# Finite silicon recess before a protective film forms

## Statement

A contact hole is etched through silicon dioxide in a CF₄/H₂ plasma and lands on silicon. The model describes the flat floor of one contact from the instant at which its oxide is cleared. From that instant the silicon is etched, while a fluorocarbon film accumulates on it and slows the etch.

**Conventions.** The exposure time $t$ is counted from the clearing of the oxide in the contact considered. The recess $z(t)$ is the distance from the original oxide–silicon interface down to the present silicon surface, and is positive downward. The film thickness $h(t)$ is measured upward from the present silicon surface. The silicon etch rate is $R=dz/dt$.

**Premises.**

- **P1, start.** At $t=0$ the silicon is intact and bare: $z(0)=0$ and $h(0)=0$.
- **P2, film growth.** The film thickens at a constant rate, $dh/dt=G>0$. Here $G$ is the net rate, deposition minus removal.
- **P3, etch law.** The silicon etch rate is set by the present film thickness through $R=R_0\,e^{-h/L}$. The bare-silicon rate $R_0$ and the attenuation length $L$ are positive constants, and no other process removes silicon.

**Theorem.** Under P1–P3 the recess is

$$z(t)=z_\infty\left(1-e^{-t/\tau}\right),\tag{1}$$

where

$$z_\infty=\frac{R_0L}{G},\qquad \tau=\frac{L}{G}.\tag{2}$$

The recess increases strictly with time, stays below $z_\infty$ at every finite time, and tends to $z_\infty$ as $t\to\infty$. Thus $R_0L/G$ is the least upper bound of the silicon loss, and it is the total loss in the limit of unlimited exposure.

**Range of validity.** Equation (1) and the inequality $z<z_\infty$ hold on any time interval that starts with P1 and over which P2 and P3 hold. The statement about the limit requires P2 and P3 for all $t\ge0$.

## Proof

**Step 1: the film thickness.** Integrating P2 from $0$ to $t$, with $h(0)=0$ from P1, gives

$$h(t)=Gt.\tag{3}$$

The time $\tau=L/G$ is therefore the time in which the film grows by one attenuation length.

**Step 2: the etch rate as a function of time.** Substituting (3) in P3 turns the decay with thickness into a decay with time:

$$R(t)=R_0\,e^{-Gt/L}=R_0\,e^{-t/\tau}.\tag{4}$$

**Step 3: the recess.** Since $R=dz/dt$ and $z(0)=0$, the recess is the integral of (4). With the substitution $u=t'/\tau$, $dt'=\tau\,du$,

$$z(t)=\int_0^t R_0\,e^{-t'/\tau}\,dt'=R_0\tau\int_0^{t/\tau}e^{-u}\,du=R_0\tau\left(1-e^{-t/\tau}\right).$$

The prefactor is $R_0\tau=R_0L/G$, which proves (1) and (2).

**Step 4: the bound and the limit.** The rate (4) is positive at every finite time, so $z$ increases strictly. Subtracting (1) from $z_\infty$ and using (4) gives

$$z_\infty-z(t)=z_\infty\,e^{-t/\tau}=\tau R(t).\tag{5}$$

The right side is positive, so $z(t)<z_\infty$. It tends to zero as $t\to\infty$, so $z(t)$ eventually exceeds any number smaller than $z_\infty$. Hence $z_\infty$ is both the limit and the least upper bound. ∎

By (5), the silicon still to be lost at any moment equals the present etch rate multiplied by $\tau$. At $t=0$ this says that the whole loss equals the depth that bare silicon would lose in the time $\tau$.

Eliminating the time between (1) and (3) gives the recess as a function of the film thickness:

$$z=\frac{R_0L}{G}\left(1-e^{-h/L}\right).\tag{6}$$

The fraction $z/z_\infty$ is thus fixed by the ratio $h/L$, whatever the values of $R_0$ and $G$.

## A sufficient condition for the etch law

**Claim.** P3 holds if the etch rate is proportional to a flux that reaches the silicon through the film, the flux entering the film is constant, and each slice of film of thickness $dy$ removes the fraction $dy/L$ of the flux that enters it.

**Proof.** Let $\Phi(y)$ be the flux at depth $y$ below the outer surface of the film, with $\Phi(0)=\Phi_0$. The assumption on the slices reads $d\Phi/dy=-\Phi/L$, whose solution is $\Phi(y)=\Phi_0e^{-y/L}$. The silicon lies at $y=h$. Writing the proportionality as $R=\kappa\Phi(h)$ with a constant $\kappa$ gives $R=\kappa\Phi_0e^{-h/L}$, which is P3 with $R_0=\kappa\Phi_0$. ∎

## Consequences

### Early loss and approach to the limit

**Claim.** For all $t\ge0$,

$$R_0t\left(1-\frac{t}{2\tau}\right)\le z(t)\le R_0t.\tag{7}$$

A fraction $f$ of the limiting recess, with $0<f<1$, is reached at the time $t_f$ and the film thickness $h_f$ given by

$$t_f=\tau\ln\frac{1}{1-f},\qquad h_f=L\ln\frac{1}{1-f}.\tag{8}$$

**Proof.** For $u\ge0$ the exponential satisfies $1-u\le e^{-u}\le1$. Integrating from $0$ to $w\ge0$ gives

$$w-\frac{w^2}{2}\le1-e^{-w}\le w.\tag{9}$$

Setting $w=t/\tau$ and multiplying by $z_\infty=R_0\tau$ gives (7). For (8), put $z=fz_\infty$ in (1), so that $e^{-t_f/\tau}=1-f$. Taking the logarithm gives $t_f$, and (3) gives $h_f=Gt_f$. ∎

By (7), the recess falls short of the film-free loss $R_0t$ by a fraction of at most $t/(2\tau)$. By (5), each further interval $\tau\ln2$ halves the loss that remains.

### An allowed recess

**Claim.** Let $z_a>0$ be the largest recess allowed. The condition $z\le z_a$ is met for every exposure time if

$$G\ge G_c=\frac{R_0L}{z_a}.\tag{10}$$

If $G<G_c$, it is met up to the time

$$t_a=\tau\ln\frac{z_\infty}{z_\infty-z_a}\tag{11}$$

and violated afterwards.

**Proof.** By (2), the inequality $G\ge G_c$ is equivalent to $z_\infty\le z_a$, and then $z(t)<z_\infty\le z_a$ by the theorem. If $G<G_c$, the ratio $f=z_a/z_\infty$ lies between $0$ and $1$, and (8) with this $f$ gives (11). Because $z$ increases strictly, it is below $z_a$ before $t_a$ and above $z_a$ after it. ∎

### Selectivity of oxide to silicon

A comparison with the oxide, or between contacts, needs one more premise.

- **P4, oxide etch.** Wherever oxide remains, no film accumulates on it and it is etched at a constant rate $R_{\rm ox}>0$. All contacts have the same $R_{\rm ox}$, $R_0$, $G$ and $L$.

The time-averaged selectivity $S(t)$ is defined, for $t>0$, as the depth of oxide etched in a time $t$ divided by the silicon recess after an exposure of the same length.

**Claim.** With $x=t/\tau$ and $S_0=R_{\rm ox}/R_0$,

$$S(t)=\frac{R_{\rm ox}t}{z(t)}=S_0\,\frac{x}{1-e^{-x}}.\tag{12}$$

This selectivity starts at $S_0$, increases strictly, and approaches the straight line $S_0x=R_{\rm ox}t/z_\infty$ from above.

**Proof.** Inserting (1) and $t=x\tau$ in the definition gives (12). By (9), $(1-e^{-x})/x$ lies between $1-x/2$ and $1$, so $S\to S_0$ as $x\to0$. The derivative is

$$\frac{d}{dx}\,\frac{x}{1-e^{-x}}=\frac{1-(1+x)e^{-x}}{\left(1-e^{-x}\right)^2},$$

and it is positive for $x>0$ because $e^x>1+x$. Finally,

$$S-S_0x=\frac{S_0\,x}{e^x-1},$$

which is positive and tends to zero as $x\to\infty$. ∎

In this model a value of the averaged selectivity therefore belongs to a stated exposure time, and it grows without bound as that time increases.

### Contacts that open at different times

**Claim.** Let contacts A and B pass through oxide thicknesses $H_A<H_B$, and let the plasma run for an overetch time $t_B$ after B opens. Contact A is then exposed for $t_A=t_B+\Delta t$, where $\Delta t=(H_B-H_A)/R_{\rm ox}$, and the two recesses differ by

$$z_A-z_B=z_\infty\,e^{-t_B/\tau}\left(1-e^{-\Delta t/\tau}\right).\tag{13}$$

**Proof.** By P4 the contacts open at the times $H_A/R_{\rm ox}$ and $H_B/R_{\rm ox}$ after the start of the oxide etch, which differ by $\Delta t$. Equation (1) applies to each contact with its own exposure time, so

$$z_A-z_B=z_\infty\left(e^{-t_B/\tau}-e^{-(t_B+\Delta t)/\tau}\right).$$

Taking out the factor $e^{-t_B/\tau}$ gives (13). ∎

The difference is less than $z_\infty e^{-t_B/\tau}$ however unequal the oxide thicknesses are. A longer overetch deepens both recesses and reduces the difference between them. With no film, the difference would be $R_0\,\Delta t$ for any overetch time.

### The limit from two readings

**Claim.** The recesses $z_1=z(t_1)$ and $z_2=z(2t_1)$, with $t_1>0$, determine the limit and the time constant:

$$z_\infty=\frac{z_1^2}{2z_1-z_2},\qquad \tau=\frac{t_1}{\ln\left[z_1/(z_2-z_1)\right]}.\tag{14}$$

**Proof.** Put $q=e^{-t_1/\tau}$. Equation (1) gives $z_1=z_\infty(1-q)$ and $z_2=z_\infty(1-q^2)=z_1(1+q)$. Hence $q=(z_2-z_1)/z_1$, and its logarithm gives $\tau$. Also $1-q=(2z_1-z_2)/z_1$, and $z_\infty=z_1/(1-q)$ gives the first formula. ∎

The bare rate follows as $R_0=z_\infty/\tau$. Since $L$ and $G$ enter (1) through their ratio, the recess curve does not separate them. One reading of the film thickness supplies $G$ through (3), and then $L=G\tau$.

## Results under changed premises

In this section $z_\infty$ and $\tau$ keep the meanings given in (2), and $Z$ denotes the limit of the recess under the changed premises.

### A film present at the start

**Claim.** If P1 is changed to $z(0)=0$ and $h(0)=h_0\ge0$, while P2 and P3 are kept, then

$$Z=\frac{R_0L}{G}\,e^{-h_0/L}.\tag{15}$$

**Proof.** The thickness is now $h=h_0+Gt$, so the rate is $R=R_0e^{-h_0/L}e^{-t/\tau}$. This is (4) with $R_0$ replaced by $R_0e^{-h_0/L}$, and Steps 3 and 4 go through with that replacement. ∎

### A growth rate that varies between limits

**Claim.** If P1 and P3 hold and the growth rate varies with time within $0<G_1\le dh/dt\le G_2$, the recess remains bounded and

$$\frac{R_0L}{G_2}\le Z\le\frac{R_0L}{G_1}.\tag{16}$$

**Proof.** Integrating the inequality for the growth rate gives $G_1t\le h\le G_2t$. The rate in P3 decreases with $h$, so

$$R_0\,e^{-G_2t/L}\le R(t)\le R_0\,e^{-G_1t/L}.$$

The integral of the right side over all $t\ge0$ is $R_0L/G_1$. The recess is thus increasing and bounded above, and so it has a limit. Integrating all three members from $0$ to $\infty$ gives (16). ∎

### General laws of etching and growth

**Claim.** Keep P1. Let the etch rate be a continuous function $R(h)\ge0$, and let the film grow as $dh/dt=g(h)$, where $g$ is continuous, positive and bounded above for $h\ge0$. Then

$$Z=\int_0^\infty\frac{R(h)}{g(h)}\,dh,\tag{17}$$

and the recess is bounded precisely when this integral converges.

**Proof.** The time needed to reach a thickness $h$ is $t(h)=\int_0^h dh'/g(h')$. It is finite for each finite $h$, because $g$ has a positive minimum on the closed interval from $0$ to $h$. It tends to infinity with $h$, because $g$ is bounded above. The thickness therefore passes once through every positive value as $t$ runs from $0$ to $\infty$, and it can replace time as the variable. The chain rule gives $dz/dh=R(h)/g(h)$, and integration from $z=0$ at $h=0$ gives (17). ∎

With $g=G$ and $R=R_0e^{-h/L}$, equation (17) returns $R_0L/G$.

An etch rate that tends to zero does not by itself bound the recess. For $g=G$ and $R=R_0/(1+h/L)$ the rate vanishes as $h\to\infty$, but

$$z(t)=\int_0^t\frac{R_0\,dt'}{1+t'/\tau}=\frac{R_0L}{G}\ln\left(1+\frac{t}{\tau}\right)$$

grows without limit.

Equation (17) also covers a film that is consumed in proportion to the silicon etch rate. Keep P3, and let the film be deposited at a constant rate $D$ and consumed at the rate $Ye^{-h/L}$, with $0<Y<D$. Then $g=D-Ye^{-h/L}$ is positive and bounded. The substitution $v=e^{-h/L}$, for which $e^{-h/L}\,dh=-L\,dv$, gives

$$Z=R_0L\int_0^1\frac{dv}{D-Yv}=\frac{R_0L}{Y}\ln\frac{D}{D-Y}.\tag{18}$$

By (16) this value lies between $R_0L/D$ and $R_0L/(D-Y)$. As $Y\to0$ both bounds tend to $R_0L/D$, which is (2) with $G=D$.

### A film whose thickness saturates

**Claim.** Keep P1 and P3, and let $dh/dt=G(1-h/h_s)$ with a constant $h_s>0$. The recess $z_s(t)$ is then unbounded. At any finite time it is related to the function $z(t)$ of (1) by

$$z(t)\le z_s(t)\le z(t)\,\exp\left(\frac{G^2t^2}{2h_sL}\right).\tag{19}$$

**Proof.** The growth law with $h(0)=0$ has the solution $h=h_s\left(1-e^{-Gt/h_s}\right)$, which stays below $h_s$. By P3 the etch rate stays above $R_0e^{-h_s/L}$. Hence $z_s(t)\ge R_0e^{-h_s/L}\,t$, which is unbounded.

For (19), apply (9) with $w=Gt'/h_s$ and multiply by $h_s$. For $0\le t'\le t$ this gives

$$Gt'-\frac{G^2t^2}{2h_s}\le h(t')\le Gt'.$$

By P3 the etch rate at time $t'$ then lies between $R_0e^{-t'/\tau}$ and the same quantity multiplied by the exponential factor in (19). That factor does not depend on $t'$, so integration from $0$ to $t$ gives (19). ∎

Under P3, a bounded recess therefore requires a film whose thickness grows without bound, since any ceiling on $h$ puts a positive floor under $R$. For the saturating film, (19) shows that (1) still describes the recess while $G^2t^2\ll2h_sL$.

## Numerical illustration

Take a model CF₄/H₂ contact etch that lands on silicon and obeys P1–P4. Its four parameters are assumed, so the results below belong to the model:

- oxide etch rate $R_{\rm ox}$ = 1 nm/s;
- bare-silicon etch rate $R_0$ = 0.3 nm/s;
- net film growth rate $G$ = 0.05 nm/s;
- attenuation length $L$ = 1 nm.

Contacts A and B pass through $H_A$ = 300 nm and $H_B$ = 360 nm of oxide. The plasma is switched off 30 s after B opens, and the allowed recess is $z_a$ = 4 nm.

**Scales.** Equation (2) gives the time constant $\tau$ = 20 s and the limiting recess $z_\infty$ = 6 nm. By (8), the fraction $f$ = 0.9 of this loss has occurred after 46.1 s, when the film is 2.30 nm thick. The selectivity on bare silicon is $S_0$ = 3.33.

**The two contacts.** Contact A opens $\Delta t$ = 60 s before contact B. At switch-off the two floors are in the following states.

| Quantity | Contact A | Contact B |
|---|---|---|
| Exposure time (s) | 90 | 30 |
| Film thickness, from (3) (nm) | 4.50 | 1.50 |
| Etch rate relative to $R_0$, from (4) | 0.0111 | 0.223 |
| Recess, from (1) (nm) | 5.93 | 4.66 |
| Loss $R_0t$ with no film (nm) | 27 | 9 |
| Averaged selectivity, from (12) | 15.2 | 6.44 |

By (13) the recesses differ by 1.27 nm, against $R_0\,\Delta t$ = 18 nm with no film. By (5), an unlimited extension of the etch would remove a further 0.067 nm of silicon in A and 1.34 nm in B.

**The allowed recess.** The limit $z_\infty$ exceeds $z_a$, so (11) applies and restricts the exposure to $t_a$ = 22.0 s. This is shorter than $\Delta t$. Contact A therefore passes the allowed recess before contact B opens, and no choice of switch-off time both opens B and keeps A within the allowance.

With the other three parameters fixed, (10) removes the restriction on time when the net growth rate is raised to $G_c$ = 0.0750 nm/s, which is 1.50 times the assumed value. At that rate and the same switch-off time, (1) gives recesses of 3.995 nm in A and 3.578 nm in B, and both stay below 4 nm for any length of overetch.

The recess curve for the assumed $G$ = 0.05 nm/s crosses the allowance $z_a$ at $t_a$ = 22.0 s and levels off toward $z_\infty$ = 6 nm, whereas the curve for $G_c$ = 0.0750 nm/s approaches $z_a$ from below and never reaches it. Both curves show (1) against the exposure time, with $R_0$ = 0.3 nm/s and $L$ = 1 nm held fixed. They start with the same slope $R_0$, and the faster-growing film bends the curve over sooner.

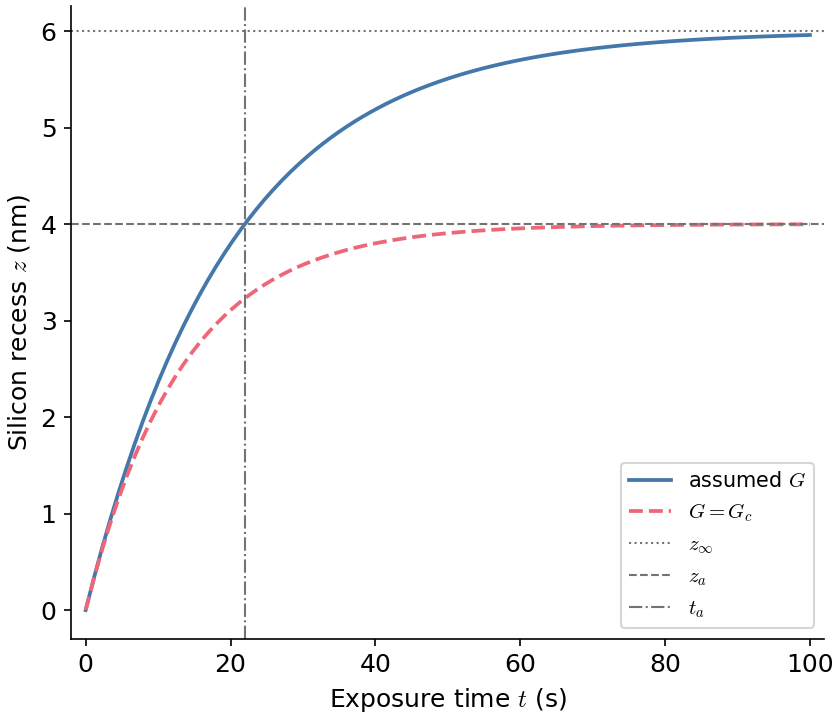

